\section{Worked problem: the melt film on a shallow silicon melting front}

\subsection*{Problem}

In a model of float-zone growth, a silicon feed rod of radius $R=50$ mm is lowered vertically and melts at its lower end. The open melting front is a cone with its apex downward, inclined at $\alpha=10^\circ$ to the horizontal. The front stays at rest, and the solid moves down towards it at the axial speed $v=0.05$ mm/s. The melt hangs on the front as a thin film and drains inward, down the slope. The open front covers at least the radii from 25 mm to $R$.

The melt has an assumed kinematic viscosity $\nu=0.3$ mm$^2$/s. The assumed densities are $\rho_s=2300$ kg/m$^3$ for the solid and $\rho_l=2500$ kg/m$^3$ for the melt. The gravitational acceleration is $g=9.81$ m/s$^2$.

\begin{enumerate}
\item[(a)] Derive the film thickness $h(r)$, measured normal to the front, and evaluate it at $r=45$, 35 and 25 mm.
\item[(b)] Find the speed of the free surface at $r=25$ mm.
\item[(c)] Evaluate the flux contributions of the hydrostatic pressure gradient and of the moving solid, relative to that of gravity along the slope.
\end{enumerate}

\subsection*{Premises}

The film is steady, axisymmetric and thin, with $h\ll r$ and a small slope relative to the front. The melt is Newtonian with constant $\nu$ and $\rho_l$. The feed does not rotate. Inertia, capillary pressure differences, electromagnetic forces and shear at the free surface are neglected. No melt enters at the rim, and none evaporates.

\subsection*{Solution}

\paragraph{Flow in the film.}
Let $s$ run down the slope, towards the axis, and let $n$ be the distance from the solid into the melt. Since the film hangs below the solid, gravity has the components $g\sin\alpha$ along $s$ and $g\cos\alpha$ along $n$. With the uniform pressure $p_0$ at the free surface, the normal force balance gives
\begin{equation}
p=p_0-\rho_l g\cos\alpha\,(h-n),
\qquad
-\frac{1}{\rho_l}\frac{\partial p}{\partial s}=g\cos\alpha\,\frac{dh}{ds}.
\end{equation}
The force balance along the slope is therefore
\begin{equation}
\nu\frac{\partial^2u}{\partial n^2}+G=0,
\qquad
G=g\sin\alpha+g\cos\alpha\,\frac{dh}{ds}.
\end{equation}
The melt moves with the solid at $n=0$, so $u(0)=v\sin\alpha$. The free surface carries no shear, so $\partial u/\partial n=0$ at $n=h$. Two integrations give
\begin{equation}
u(n)=v\sin\alpha+\frac{G}{\nu}\left(hn-\frac{n^2}{2}\right).
\end{equation}
Integration across the film gives the volume flux per unit width,
\begin{equation}
q=\int_0^h u\,dn=v h\sin\alpha+\frac{G h^3}{3\nu}
=\frac{g h^3\sin\alpha}{3\nu}\,(1+\varepsilon+\delta),
\end{equation}
where
\begin{equation}
\varepsilon=\cot\alpha\,\frac{dh}{ds},
\qquad
\delta=\frac{3\nu v}{g h^2}.
\end{equation}
Here $\varepsilon$ comes from the hydrostatic pressure gradient and $\delta$ from the motion of the solid. Both are dropped now and evaluated in part (c).

\paragraph{Mass balance.}
A ring of the front between $r'$ and $r'+dr'$ has the area $2\pi r'\,dr'/\cos\alpha$. Solid crosses it at the normal speed $v\cos\alpha$, so the cosines cancel. All solid melted between $r$ and $R$ leaves as melt through the film at $r$:
\begin{equation}
2\pi r\rho_l q=\rho_s v\int_r^R2\pi r'\,dr'
=\pi\rho_s v\,(R^2-r^2).
\end{equation}
Hence
\begin{equation}
q=\frac{\rho_s}{\rho_l}\,\frac{v(R^2-r^2)}{2r}.
\end{equation}
Equating this to $gh^3\sin\alpha/(3\nu)$ yields
\begin{equation}
h^3=\frac{3\nu v}{g\sin\alpha}\,\frac{\rho_s}{\rho_l}\,
\frac{R^2-r^2}{2r}.
\end{equation}

\paragraph{(a) Thickness.}
At $r=25$ mm the flux is
\begin{equation}
q=\frac{2300}{2500}\;
\frac{(0.05\ \mathrm{mm/s})\,(50^2-25^2)\ \mathrm{mm^2}}
{2\,(25\ \mathrm{mm})}
=1.73\ \mathrm{mm^2/s}.
\end{equation}
With $g=9810$ mm/s$^2$,
\begin{equation}
h^3=\frac{3\,(0.3\ \mathrm{mm^2/s})\,(1.73\ \mathrm{mm^2/s})}
{(9810\ \mathrm{mm/s^2})\,\sin 10^\circ}
=9.11 \times 10^{-4}\ \mathrm{mm^3},
\end{equation}
so $h=0.0970$ mm. The same steps at the other radii give the second column of the table below. The film thickens inward: $(R^2-r^2)/r$ grows as $r$ falls.

\paragraph{(b) Surface speed.}
To the same order, the velocity profile at $n=h$ gives
\begin{equation}
u(h)=\frac{g h^2\sin\alpha}{2\nu}=\frac{3q}{2h}
=26.7\ \mathrm{mm/s}
\end{equation}
at $r=25$ mm.

\paragraph{(c) Dropped terms.}
Differentiating the logarithm of $h^3$ gives
\begin{equation}
\frac{dh}{dr}=-\frac{h}{3}\,\frac{R^2+r^2}{r(R^2-r^2)}.
\end{equation}
Along the slope $dr=-\cos\alpha\,ds$, and therefore
\begin{equation}
\varepsilon=\frac{\cos^2\alpha}{\sin\alpha}\,
\frac{h(R^2+r^2)}{3r(R^2-r^2)}.
\end{equation}
Evaluated with the thickness from part (a), the two ratios are:

\begin{center}
\begin{tabular}{cccc}
\hline
$r$ (mm) & $h$ (mm) & $\varepsilon$ (\%) & $\delta$ (\%)\\
\hline
45 & 0.0504 & 2.0 & 0.18\\
35 & 0.0762 & 1.2 & 0.079\\
25 & 0.0970 & 1.2 & 0.049\\
\hline
\end{tabular}
\end{center}

At each of these radii $\varepsilon+\delta$ is less than one tenth. Both terms are positive, so each adds to the inward flux at a given thickness. At the rim the formula gives $h\to0$, and both ratios diverge; the result therefore applies at radii where $\varepsilon+\delta\ll1$.

The hydrostatic contribution $\varepsilon$ exceeds the contribution $\delta$ of the moving solid at every radius plotted, and both rise steeply close to the rim. The two ratios are drawn on a logarithmic scale against $r$, for $R=50$ mm, $\alpha=10^\circ$, $v=0.05$ mm/s, $\nu=0.3$ mm$^2$/s and the densities given in the problem.

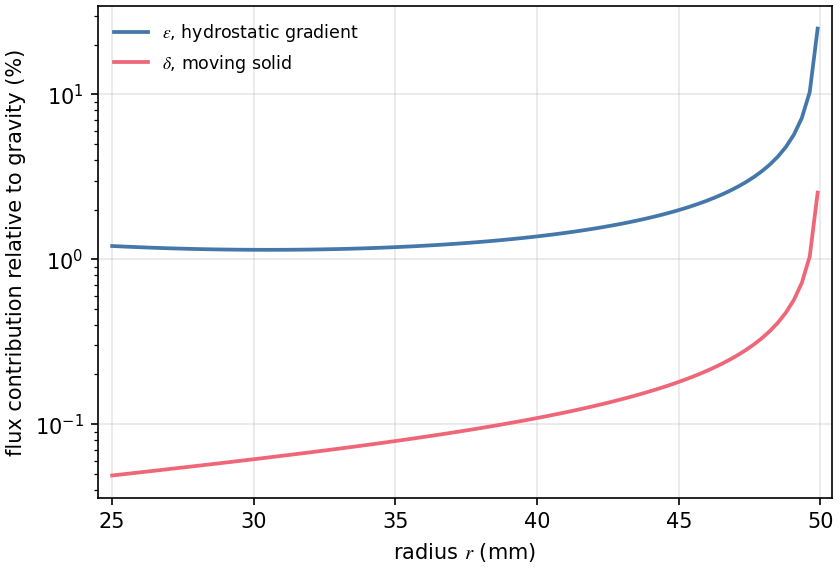

